# The Legendre expansion of the interelectronic distance

The distance $r_{12}$ between two electrons depends on their distances from the nucleus and on the angle $\theta$ between their position vectors. A **partial-wave expansion** separates the angle from the radii: it writes a function as a sum of radial coefficients multiplied by Legendre polynomials $P_l(\cos\theta)$, and the term with index $l$ is called the $l$-th partial wave. For $r_{12}$ the coefficients follow in closed form from the identity $r_{12}=r_{12}^2\cdot(1/r_{12})$, because the first factor is linear in $\cos\theta$ and the second is the generating function of the Legendre polynomials, up to a scale factor.

## 1. Premises and notation

**Geometry.** Put the origin at the nucleus. The electrons sit at $\mathbf r_1$ and $\mathbf r_2$, at distances $r_1$ and $r_2$ from the origin. With $x=\cos\theta$, the law of cosines gives

$$r_{12}^2=r_1^2+r_2^2-2r_1r_2\,x,\qquad -1\le x\le 1. \tag{1}$$

Call the smaller of the two radii $r_<$ and the larger $r_>$, and take $r_>>0$. Their ratio $t=r_</r_>$ lies between 0 and 1. Equation (1) is symmetric in the two radii, so factoring out $r_>$ gives

$$r_{12}=r_>\,f(t,x),\qquad f(t,x)=\sqrt{1-2tx+t^2}. \tag{2}$$

The length $r_>$ sets the scale, and the dimensionless function $f$ carries the shape. We use the convention $t^0=1$ at $t=0$, so that the formulas include an electron at the origin.

**Legendre polynomials.** The first three are $P_0=1$, $P_1=x$ and $P_2=(3x^2-1)/2$. We take three standard properties as given.

The first is the generating function, valid for $0\le t<1$ and $-1\le x\le1$:

$$G(t,x)=\frac{1}{\sqrt{1-2tx+t^2}}=\sum_{l=0}^{\infty}t^l\,P_l(x). \tag{3}$$

The second is the bound on the interval $-1\le x\le 1$, together with the value at its upper end:

$$|P_l(x)|\le 1,\qquad P_l(1)=1. \tag{4}$$

The third is orthogonality, with $\delta_{ln}$ equal to 1 for $l=n$ and 0 otherwise:

$$\frac12\int_{-1}^{1}P_l(x)\,P_n(x)\,dx=\frac{\delta_{ln}}{2l+1}. \tag{5}$$

**Angular average.** The element of solid angle is $\sin\theta\,d\theta\,d\varphi$, where $\varphi$ is the azimuth, and $|dx|=\sin\theta\,d\theta$. Averaging a function of $x$ over all directions of one electron therefore means applying $\frac12\int_{-1}^1dx$. Setting $n=0$ in (5) shows that the angular average of $P_l$ is 1 for $l=0$ and 0 for every $l\ge1$.

**The unknowns.** We seek the coefficients $A_l$ in

$$r_{12}=\sum_{l=0}^{\infty}A_l(r_1,r_2)\,P_l(x),\qquad A_l=r_>\,a_l(t). \tag{6}$$

By (2), the dimensionless $a_l(t)$ are the Legendre coefficients of $f$.

## 2. Two tools from the generating function

### The Laplace expansion

Comparing (2) with (3) shows that $1/r_{12}=G/r_>$. Inserting $t=r_</r_>$ gives the Laplace expansion of the Coulomb kernel:

$$\frac1{r_{12}}=\sum_{l=0}^{\infty}\frac{r_<^{\,l}}{r_>^{\,l+1}}\,P_l(x),\qquad r_<<r_>. \tag{7}$$

By (4), each term of (3) is at most $t^l$ in magnitude. For $t<1$ these bounds form a convergent geometric series, so (3) and (7) converge absolutely. Their terms may therefore be regrouped without changing the sum.

### The recurrence

Multiplying (7) by $r_{12}^2$ will produce products $xP_l(x)$, which must be rewritten as sums of Legendre polynomials. To find the rule, differentiate the closed form of $G$ with respect to $t$. This gives $\partial G/\partial t=(x-t)\,G^3$, or

$$(1-2tx+t^2)\,\frac{\partial G}{\partial t}=(x-t)\,G.$$

A power series may be differentiated term by term inside its radius of convergence. Insert the series (3) on both sides and compare the coefficients of $t^n$:

$$(n+1)P_{n+1}-2nxP_n+(n-1)P_{n-1}=xP_n-P_{n-1}.$$

Here $P_{-1}$ is defined as zero. Collecting the terms that contain $x$ gives the three-term recurrence

$$xP_n=\frac{n+1}{2n+1}\,P_{n+1}+\frac{n}{2n+1}\,P_{n-1}. \tag{8}$$

Multiplication by $x$ thus moves each partial wave one step up and one step down in index, with weights that add to 1.

## 3. Deriving the expansion

Throughout this section $t<1$. Section 4 extends the result to equal radii.

**Step 1: multiply.** In dimensionless form, the identity $r_{12}=r_{12}^2\cdot(1/r_{12})$ reads $f=(1+t^2-2tx)\,G$. Inserting (3) gives

$$f=(1+t^2)\sum_{l=0}^{\infty}t^lP_l-2\sum_{n=0}^{\infty}t^{n+1}\,xP_n. \tag{9}$$

The first sum already has the form (6). The second contains the extra factor $x$.

**Step 2: remove the factor $x$.** Apply (8) to each term of the second sum:

$$\sum_{n=0}^{\infty}t^{n+1}xP_n=\sum_{n=0}^{\infty}\frac{n+1}{2n+1}\,t^{n+1}P_{n+1}+\sum_{n=1}^{\infty}\frac{n}{2n+1}\,t^{n+1}P_{n-1}.$$

The last sum starts at $n=1$ because its $n=0$ term vanishes. Both weights lie between 0 and 1, so both sums converge absolutely, and splitting the series in two is allowed.

**Step 3: relabel.** In the first sum on the right set $l=n+1$. Its general term becomes $\frac{l}{2l-1}t^lP_l$, starting at $l=1$. This expression vanishes at $l=0$, so the sum may start there instead. In the second sum set $l=n-1$. Its general term becomes $\frac{l+1}{2l+3}t^{l+2}P_l$, starting at $l=0$. Both sums now run over the same polynomials:

$$\sum_{n=0}^{\infty}t^{n+1}xP_n=\sum_{l=0}^{\infty}\left[\frac{l}{2l-1}\,t^l+\frac{l+1}{2l+3}\,t^{l+2}\right]P_l. \tag{10}$$

**Step 4: collect.** Put (10) into (9) and group the coefficient of $P_l$ by powers of $t$:

$$a_l(t)=t^{l+2}\left[1-\frac{2l+2}{2l+3}\right]+t^l\left[1-\frac{2l}{2l-1}\right].$$

The first bracket equals $1/(2l+3)$ and the second equals $-1/(2l-1)$. Hence

$$a_l(t)=\frac{t^{l+2}}{2l+3}-\frac{t^l}{2l-1}. \tag{11}$$

**Step 5: restore the lengths.** Multiplying by $r_>$ and substituting $t=r_</r_>$ gives the Legendre expansion of the interelectronic distance:

$$\boxed{\,r_{12}=\sum_{l=0}^{\infty}\left[\frac{r_<^{\,l+2}}{(2l+3)\,r_>^{\,l+1}}-\frac{r_<^{\,l}}{(2l-1)\,r_>^{\,l-1}}\right]P_l(\cos\theta)\,} \tag{12}$$

At $l=0$ the factor $2l-1$ equals $-1$, so the second term in the bracket becomes $+r_>$. The first three coefficients are

$$A_0=r_>+\frac{r_<^2}{3r_>},\qquad A_1=\frac{r_<^3}{5r_>^2}-r_<,\qquad A_2=\frac{r_<^4}{7r_>^3}-\frac{r_<^2}{3r_>}. \tag{13}$$

## 4. Equal radii and the truncation error

Two electrons can meet when their radii are equal, that is, at $t=1$. At $t=1$ and $x=1$ every term of (3) equals 1 and that series diverges. The validity of (12) at equal radii therefore needs its own proof.

### The coefficients telescope

Define $b_l=t^l/(2l-1)$. Then (11) is the difference

$$a_l=b_{l+2}-b_l.$$

For $l\ge1$ and $0<t\le1$, raising $l$ by 2 increases the positive denominator of $b_l$ and does not increase its numerator. Thus $b_{l+2}<b_l$, and **every coefficient with $l\ge1$ is negative**. At $t=0$ these coefficients vanish. In both cases $|a_l|=b_l-b_{l+2}$.

Now sum these magnitudes from $l=L+1$ to $l=M$, with $L\ge0$. The intermediate terms cancel in pairs and leave $b_{L+1}+b_{L+2}-b_{M+1}-b_{M+2}$. The last two terms tend to zero as $M\to\infty$, so

$$E_L(t)\equiv\sum_{l=L+1}^{\infty}|a_l(t)|=\frac{t^{L+1}}{2L+1}+\frac{t^{L+2}}{2L+3}. \tag{14}$$

### The expansion holds at equal radii

Let $S_L(t,x)=\sum_{l=0}^{L}a_l(t)P_l(x)$ be the series cut off after the index $L$. By (4), the omitted terms add up to at most $E_L(t)$ in magnitude. Since $E_L$ increases with $t$, they are also bounded by

$$E_L(1)=\frac1{2L+1}+\frac1{2L+3}. \tag{15}$$

This bound is independent of $t$ and $x$, and it tends to zero as $L$ grows. The series therefore converges uniformly on the closed rectangle $0\le t\le1$, $-1\le x\le1$.

Each $S_L$ is a polynomial, and a uniform limit of continuous functions is continuous. The sum of the series and the function $f$ are thus both continuous on the rectangle, and by Section 3 they agree for $t<1$. Letting $t\to1$ shows that they agree at $t=1$ too. **Equation (12) holds for all angles and all radii with $r_>>0$, including $r_1=r_2$.**

At $r_1=r_2=r$, equation (1) gives $r_{12}=2r\sin(\theta/2)$, and the two fractions in (11) combine:

$$2r\sin\frac\theta2=-4r\sum_{l=0}^{\infty}\frac{P_l(\cos\theta)}{(2l-1)(2l+3)}. \tag{16}$$

### The largest error

At $x=1$ every $P_l$ equals 1 and no omitted coefficient is positive. The omitted terms then add without cancellation, and the bound (14) is reached:

$$\max_{-1\le x\le1}\,\bigl|r_{12}-r_>S_L\bigr|=r_>\,E_L(t). \tag{17}$$

For unequal radii, this error contains the factor $t^{L+1}$ and falls at least geometrically with $L$. For equal radii that factor is 1, and (15) shows that $L\,E_L(1)\to1$. At the point where the electrons meet, the true distance is zero, while the truncated series gives $rE_L(1)$, which decays as $r/L$.

## 5. Two checks

### The angular average

Uniform convergence allows (12) to be integrated over $x$ term by term. By (5), all terms with $l\ge1$ integrate to zero, so **$A_0$ is the angular average of $r_{12}$ at fixed radii**.

This average can also be found without the series. For $t>0$, the function $-f^3/(3t)$ is an antiderivative of $f$ with respect to $x$. With $f=1+t$ at $x=-1$ and $f=1-t$ at $x=1$,

$$\frac12\int_{-1}^1f\,dx=\frac{(1+t)^3-(1-t)^3}{6t}=1+\frac{t^2}{3}.$$

Multiplying by $r_>$ reproduces $A_0$ in (13).

### The Laplacian

Hold $\mathbf r_2$ fixed and use spherical coordinates centred on it. The radial form of the Laplacian gives, for $r_{12}>0$,

$$\nabla_1^2\,r_{12}=\frac1{r_{12}^2}\frac{d}{dr_{12}}\left(r_{12}^2\right)=\frac2{r_{12}}. \tag{18}$$

Each term of (12) can be compared with the corresponding term of (7) in the light of this identity. Return to coordinates centred on the nucleus, with the polar axis along $\mathbf r_2$. Legendre's differential equation states that the angular part of the Laplacian multiplies $P_l$ by $-l(l+1)/r_1^2$. For a power $r_1^p$ this gives

$$\nabla_1^2\left(r_1^pP_l\right)=\bigl[p(p+1)-l(l+1)\bigr]\,r_1^{p-2}P_l.$$

For $r_1<r_2$, the coefficient $A_l$ contains the powers $p=l+2$ and $p=l$. The bracket equals $2(2l+3)$ for the first and zero for the second. For $r_1>r_2$, the powers are $p=-l-1$ and $p=1-l$. The bracket equals zero for the first and $-2(2l-1)$ for the second. In each region the surviving factor cancels the denominator in (12), leaving

$$\nabla_1^2\left(A_lP_l\right)=2\,\frac{r_<^{\,l}}{r_>^{\,l+1}}\,P_l.$$

This is twice the $l$-th term of (7), in agreement with (18). At $r_1=r_2$ the slope $\partial A_l/\partial r_1$ equals $-2/[(2l-1)(2l+3)]$ from both sides, so the two regions join without a kink.

## 6. Partial waves of a correlated wavefunction

Take two nonrelativistic electrons of mass $m_e$ and charge $-e$, bound to a fixed point nucleus of charge $Ze$. With $k=e^2/(4\pi\varepsilon_0)$ and the Bohr radius $a_0=\hbar^2/(m_ek)$, the Hamiltonian is

$$H=-\frac{\hbar^2}{2m_e}\left(\nabla_1^2+\nabla_2^2\right)-\frac{Zk}{r_1}-\frac{Zk}{r_2}+\frac{k}{r_{12}}. \tag{19}$$

From here on, $a_0$ denotes the Bohr radius, and the expansion coefficients are written as $A_l$.

Consider the spatial wavefunction $\Psi=(1+\gamma r_{12})\,\Phi(r_1,r_2)$, where $\gamma$ is a constant. Let $\Phi$ be a symmetric function of the two radii, as a spin singlet requires, and let it be twice continuously differentiable away from the nucleus. This $\Psi$ is called *explicitly correlated* because it contains $r_{12}$ itself.

Let the electrons approach each other at a point away from the nucleus where $\Phi\ne0$. By (18), each of the two Laplacians produces a term $2\gamma\Phi/r_{12}$. The cross terms from the product rule stay bounded, because the gradient of $r_{12}$ is a unit vector. Therefore

$$H\Psi=\left(k-\frac{2\gamma\hbar^2}{m_e}\right)\frac{\Phi}{r_{12}}+\text{bounded terms}.$$

For $H\Psi$ to stay bounded, the bracket must vanish, which fixes $\gamma=1/(2a_0)$. This is the **electron–electron cusp condition** for the singlet. With this value, (12) gives the coefficient of $P_l$ in $\Psi$:

$$\Psi_l(r_1,r_2)=\left[\delta_{l0}+\frac{A_l(r_1,r_2)}{2a_0}\right]\Phi(r_1,r_2). \tag{20}$$

Section 4 showed that $A_l<0$ for every $l\ge1$ when $r_<>0$, so $\Psi$ has infinitely many nonzero partial waves. At equal radii, (16) gives

$$\Psi_l(r,r)=-\frac{2r}{a_0}\,\frac{\Phi(r,r)}{(2l-1)(2l+3)},\qquad l\ge1,$$

which decays as $1/l^2$.

No finite number of partial waves reproduces the cusp. At equal radii, $r_{12}=2r\sin(\theta/2)$ rises from $\theta=0$ with slope $r$. A truncated series is a polynomial in $\cos\theta$, so its derivative with respect to $\theta$ contains the factor $\sin\theta$ and vanishes at $\theta=0$.

The angle $\theta$ runs from 0 to $\pi$ in the plot, which compares the exact $r_{12}/r=2\sin(\theta/2)$ at equal radii ($t=1$) with the truncated series $S_L$ for $L=1$, 3 and 9. The exact curve rises linearly from zero, whereas each truncated series starts with zero slope at the height $E_L(1)$, which is 0.533, 0.254 and 0.100, respectively. Adding partial waves narrows the rounded region, but the error remains largest at $\theta=0$, where the electrons meet.

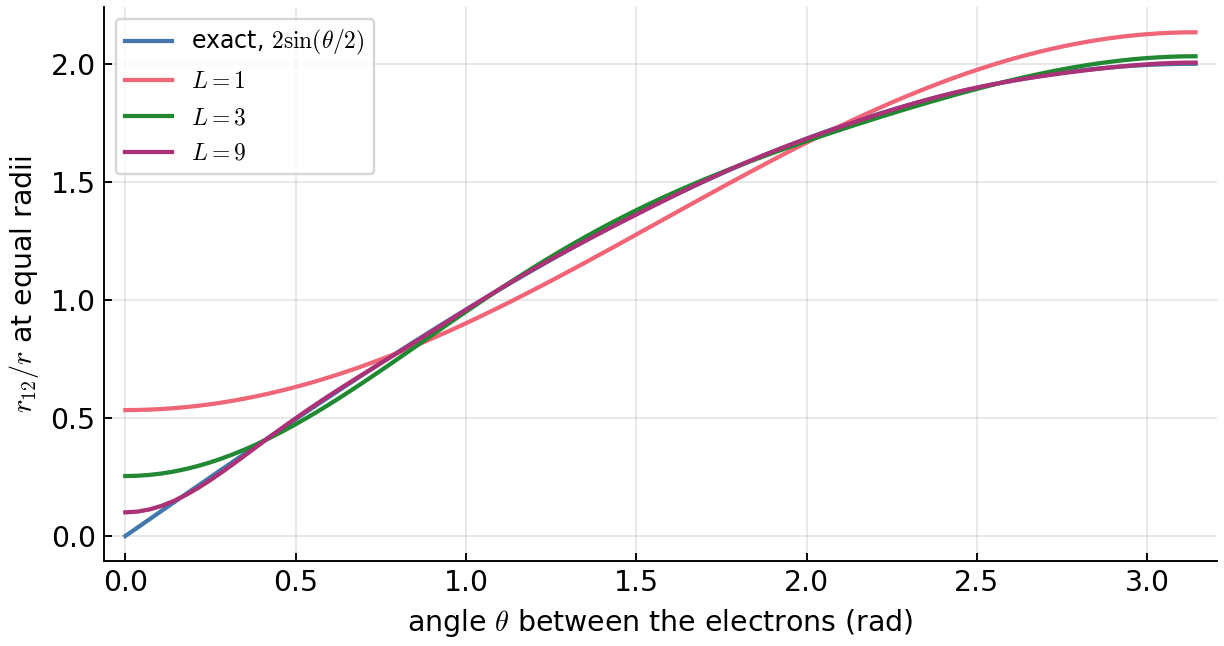

## 7. Illustration: the mean electron separation in hydrogenic Li⁺

### The model

We assume the hydrogenic $1s^2$ model of Li⁺. It is the ground state of (19) with the repulsion $k/r_{12}$ omitted, so it has no correlation factor. Both electrons occupy the same orbital with opposite spins, and the normalized spatial wavefunction is

$$\Phi=\frac{\zeta^3}{\pi}\exp\bigl[-\zeta(r_1+r_2)\bigr],\qquad \zeta=\frac{Z}{a_0}. \tag{21}$$

The mean separation $\langle r_{12}\rangle$ is the integral of $r_{12}\Phi^2$ over the positions of both electrons.

### Reduction to the $l=0$ term

The density $\Phi^2$ does not depend on direction. The angular integrations therefore replace $r_{12}$ by its angular average, which is $A_0$ by Section 5. Every term with $l\ge1$ contributes zero, so within this model there is no truncation error:

$$\langle r_{12}\rangle=\langle A_0\rangle=\langle r_>\rangle+\left\langle\frac{r_<^2}{3r_>}\right\rangle. \tag{22}$$

### The radial integrals

Each electron has the radial probability distribution $4\zeta^3r^2\exp(-2\zeta r)\,dr$. Introduce the scaled radii $u=2\zeta r_>$ and $v=2\zeta r_<$, in which this distribution takes the form $\frac12u^2\exp(-u)\,du$. The regions $r_1>r_2$ and $r_1<r_2$ contribute equally, which gives a factor 2. Together with the factor $\frac14$ from the two distributions and the length scale $1/(2\zeta)$, this yields

$$\langle r_{12}\rangle=\frac1{4\zeta}\int_0^\infty du\int_0^u dv\;u^2v^2\left(u+\frac{v^2}{3u}\right)\exp(-u-v).$$

Substitute $v=tu$ and $dv=u\,dt$, where $t$ is again the ratio of the radii. The integral over $u$ becomes

$$\int_0^\infty u^6\exp[-(1+t)u]\,du=\frac{6!}{(1+t)^7},$$

and since $6!/4=180$,

$$\langle r_{12}\rangle=\frac{180}{\zeta}\int_0^1\frac{t^2}{(1+t)^7}\left(1+\frac{t^2}{3}\right)dt. \tag{23}$$

Now set $w=t/(1+t)$, so that $1+t=1/(1-w)$ and $dt=dw/(1-w)^2$. The variable $w$ runs from 0 to $\frac12$, and both parts of the integrand become polynomials:

$$\langle r_>\rangle=\frac{180}{\zeta}\int_0^{1/2}w^2(1-w)^3\,dw=\frac{180}{\zeta}\left[\frac{w^3}{3}-\frac{3w^4}{4}+\frac{3w^5}{5}-\frac{w^6}{6}\right]_0^{1/2}=\frac{63}{32\,\zeta},$$

$$\left\langle\frac{r_<^2}{3r_>}\right\rangle=\frac{60}{\zeta}\int_0^{1/2}w^4(1-w)\,dw=\frac{60}{\zeta}\left[\frac{w^5}{5}-\frac{w^6}{6}\right]_0^{1/2}=\frac{7}{32\,\zeta}.$$

Adding the two parts gives

$$\boxed{\,\langle r_{12}\rangle=\frac{35}{16\,\zeta}=\frac{35}{16}\,\frac{a_0}{Z}\,} \tag{24}$$

### The numbers

For Li⁺ the nuclear charge number is $Z$ = 3. With $a_0$ = 0.0529 nm, the orbital decay length is $1/\zeta$ = 0.0176 nm.

| Quantity | Formula | In units of $a_0$ | In nm |
|---|---|---|---|
| Mean outer radius, $\langle r_>\rangle$ | $63/(32\zeta)$ | 0.656 | 0.0347 |
| Inner-electron term, $\langle r_<^2/(3r_>)\rangle$ | $7/(32\zeta)$ | 0.0729 | 0.00386 |
| Mean separation, $\langle r_{12}\rangle$ | $35/(16\zeta)$ | 0.729 | 0.0386 |

The first row is the separation that would result if the inner electron were moved to the nucleus, and it supplies nine tenths of the total. The second row accounts for the inner electron's displacement from the nucleus and supplies the remaining tenth. In the hydrogenic $1s^2$ model of Li⁺, the $l=0$ term of (12) thus gives a mean electron separation of **0.0386 nm**.